# Appendix: Transfer length of a Bi top contact on monolayer MoS₂ from three resistance readings

## Data

Three monolayer MoS₂ transistors of width $W$ each carry two identical Bi top contacts of length $L_c$, separated by a channel of length $\ell$. The table lists $y$, the two-terminal resistance multiplied by $W$, at one temperature, one gate voltage and small drain bias. The readings are made for this exercise and rounded as data are, so the inferred values describe the model below and no measured interface. Each reading has an independent error of standard deviation $\sigma$ = 4 Ω µm; the lengths are taken as free of error.

| Device | $L_c$ (nm) | $\ell$ (nm) | $y$ (Ω µm) |
|---|---|---|---|
| 1 | $L$ = 20 | $\ell_1$ = 50 | 578 |
| 2 | $2L$ = 40 | $\ell_1$ = 50 | 470 |
| 3 | $L$ = 20 | $\ell_3$ = 250 | 1373 |

We seek the specific contact resistivity $\rho_c$, the sheet resistance $R_s$ under the metal, the transfer length $L_T$, and their errors.

## Forward model

Assume linear response, an equipotential metal, and a diffusive sheet that obeys a local Ohm's law. The parameters $\rho_c$ and $R_s$, and the sheet resistance $R_{ch}$ of the uncovered channel, are uniform and common to all devices; $R_{ch}$ may differ from $R_s$. Current passes between sheet and metal through the covered area alone.

Let $x$ run from the channel-side edge of a contact, $x=0$, to its far edge, $x=L_c$. Let $V(x)$ be the sheet potential relative to the metal and $J(x)$ the sheet current per unit width along $+x$. Ohm's law and charge conservation give

$$\frac{dV}{dx}=-R_sJ,\qquad \frac{dJ}{dx}=-\frac{V}{\rho_c}.$$

Hence $J''=J/L_T^2$ with $L_T=\sqrt{\rho_c/R_s}$. The solution with $J(0)=J_0$ and $J(L_c)=0$ is

$$J=J_0\frac{\sinh[(L_c-x)/L_T]}{\sinh(L_c/L_T)},\qquad V=J_0\,r_\infty\frac{\cosh[(L_c-x)/L_T]}{\sinh(L_c/L_T)},$$

where $r_\infty=\sqrt{\rho_cR_s}$. The resistance $R_c$ of one contact follows from $R_cW=V(0)/J_0$:

$$r\equiv R_cW=r_\infty\coth\frac{L_c}{L_T}.\tag{1}$$

For long contacts $r\to r_\infty$. For short contacts $r=\rho_c/L_c+R_sL_c/3+O(L_c^3)$, which tends to $\rho_c/L_c$. Two contacts and the channel in series give $y=2r+R_{ch}\ell$.

## Inversion

Devices 1 and 3 have equal contacts, so $R_{ch}=(y_3-y_1)/(\ell_3-\ell_1)$ = 3975 Ω per square. With $k=\ell_1/(\ell_3-\ell_1)$, the values of $r$ at lengths $L$ and $2L$ are

$$r_1=\frac{(1+k)y_1-ky_3}{2},\qquad r_2=\frac{y_2+ky_1-ky_3}{2},\tag{2}$$

namely 189.6 and 135.6 Ω µm.

Put $u=L/L_T$ and $t=\tanh u$. Since $\tanh 2u=2t/(1+t^2)$, Eq. (1) gives $r_1/r_2=2/(1+t^2)$. This ratio falls monotonically from 2 to 1 as $u$ grows from zero to infinity. Positive $r_1$ and $r_2$ therefore determine a unique solution if $1<r_1/r_2<2$, and none otherwise:

$$t=\sqrt{\frac{2r_2}{r_1}-1},\qquad L_T=\frac{L}{\operatorname{artanh}t},\qquad r_\infty=r_1t.\tag{3}$$

Then $\rho_c=r_\infty L_T$ and $R_s=r_\infty/L_T$. The data give $r_1/r_2$ = 1.40 and $u$ = 0.786; the parameters are tabulated below with their errors.

## Propagation of errors

We work to first order in the errors. The logarithmic differential of Eq. (1) is

$$\varepsilon_i\equiv\frac{\delta r_i}{r_i}=\delta\ln r_\infty+g_i\,\delta\ln L_T,\qquad g(u)=\frac{2u}{\sinh 2u},$$

with $g_1=g(u)$ and $g_2=g(2u)$. Writing $\Delta=g_1-g_2>0$ and solving these two equations gives

$$\delta\ln L_T=\frac{\varepsilon_1-\varepsilon_2}{\Delta},\qquad \delta\ln r_\infty=\frac{g_1\varepsilon_2-g_2\varepsilon_1}{\Delta}.$$

A quantity $Q\propto r_\infty^mL_T^n$ thus changes by

$$\delta\ln Q=a\varepsilon_1+b\varepsilon_2,\qquad a=\frac{n-mg_2}{\Delta},\qquad b=\frac{mg_1-n}{\Delta}.\tag{4}$$

The shared channel subtraction correlates $\varepsilon_1$ and $\varepsilon_2$. We therefore insert Eq. (2), collect the coefficients of the independent errors $\delta y_1,\delta y_2,\delta y_3$, and add their squares:

$$\frac{\sigma_Q}{Q}=\frac{\sigma}{2}\sqrt{\left(\frac{(1+k)a}{r_1}+\frac{kb}{r_2}\right)^2+\left(\frac{b}{r_2}\right)^2+k^2\left(\frac{a}{r_1}+\frac{b}{r_2}\right)^2}.\tag{5}$$

| $Q$ | $(m,n)$ | Inferred value | $a$ | $b$ | $\sigma_Q/Q$ (%) |
|---|---|---|---|---|---|
| $L_T$ | $(0,1)$ | 25.4 nm | 2.44 | −2.44 | 4.3 |
| $r_\infty$ | $(1,0)$ | 124 Ω µm | −0.662 | 1.66 | 2.5 |
| $\rho_c$ | $(1,1)$ | 3.17 × 10⁻⁸ Ω cm² | 1.77 | −0.774 | 2.4 |
| $R_s$ | $(1,-1)$ | 4900 Ω per square | −3.10 | 4.10 | 6.6 |

For $u\to0$, $g=1-2u^2/3+O(u^4)$ and $\Delta\simeq2u^2$, so

$$\delta\ln\rho_c\to\frac{4\varepsilon_1-\varepsilon_2}{3},\qquad \delta\ln R_s\simeq\frac{\varepsilon_2-\varepsilon_1}{u^2}.$$

A pair of short contacts fixes $\rho_c$, while the error amplification for $R_s$ diverges. For $u\to\infty$, $\Delta\simeq4ue^{-2u}$ and $\delta\ln r_\infty\to\varepsilon_2$. A pair of long contacts fixes the product $\rho_cR_s$, while the amplification for $L_T$ grows as $e^{2u}/(4u)$. Separating the two parameters with this pair of lengths thus calls for $L$ of the order of $L_T$.

## Consequences

At $L_c$ = 20 nm the contact resistance is 1.52 times its long-contact limit. Applying the short-contact formula there would return $r_1L=\rho_c\,u\coth u$, which overestimates $\rho_c$ by 20 %, more than five times its standard error.

The bend from the short-contact line $\rho_c/L_c$ to the plateau $r_\infty$ = 124 Ω µm lies near $L_c=L_T$ = 25.4 nm, where the two limits cross. The figure shows it by plotting Eq. (1) against $L_c$ on logarithmic axes, with $\rho_c$ and $R_s$ held at their inferred values. The points $r_1$ and $r_2$, through which the curve passes by construction, lie on either side of the crossing and above both limits.

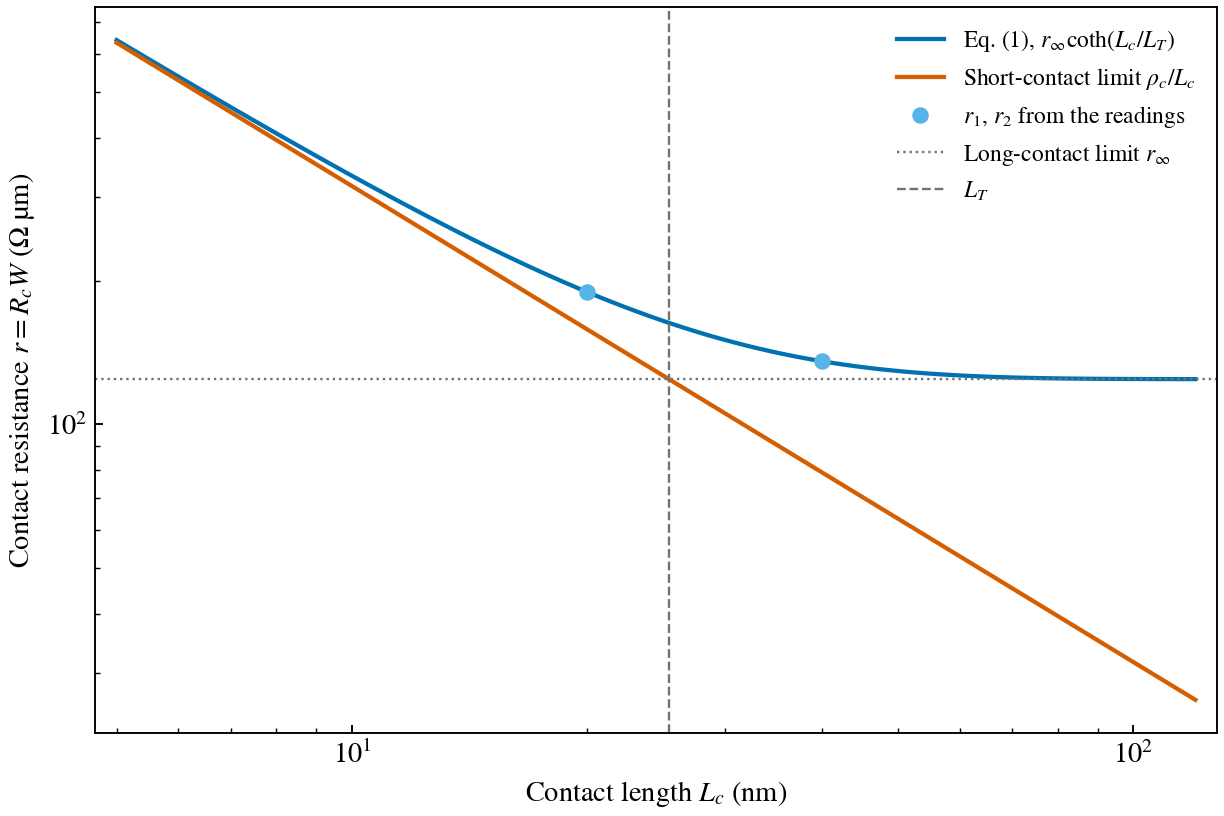

The standard error of $R_{ch}$ is $\sqrt2\,\sigma/(\ell_3-\ell_1)$ = 28 Ω per square. Whatever their correlation, the standard error of $R_s-R_{ch}$ is at most the sum of the two separate errors, 350 Ω per square. The difference itself, 910 Ω per square, exceeds twice this bound, so the data distinguish the covered sheet from the channel.

Three readings fix three parameters and leave no residual with which to test the model, but Eq. (1) predicts the result for a further device. At $L_c$ = 10 nm it gives $r$ = 333 Ω µm. Equations (4) and (5) with $m=1$ and $n=g(L_c/L_T)$ assign this prediction a standard error of 7 Ω µm.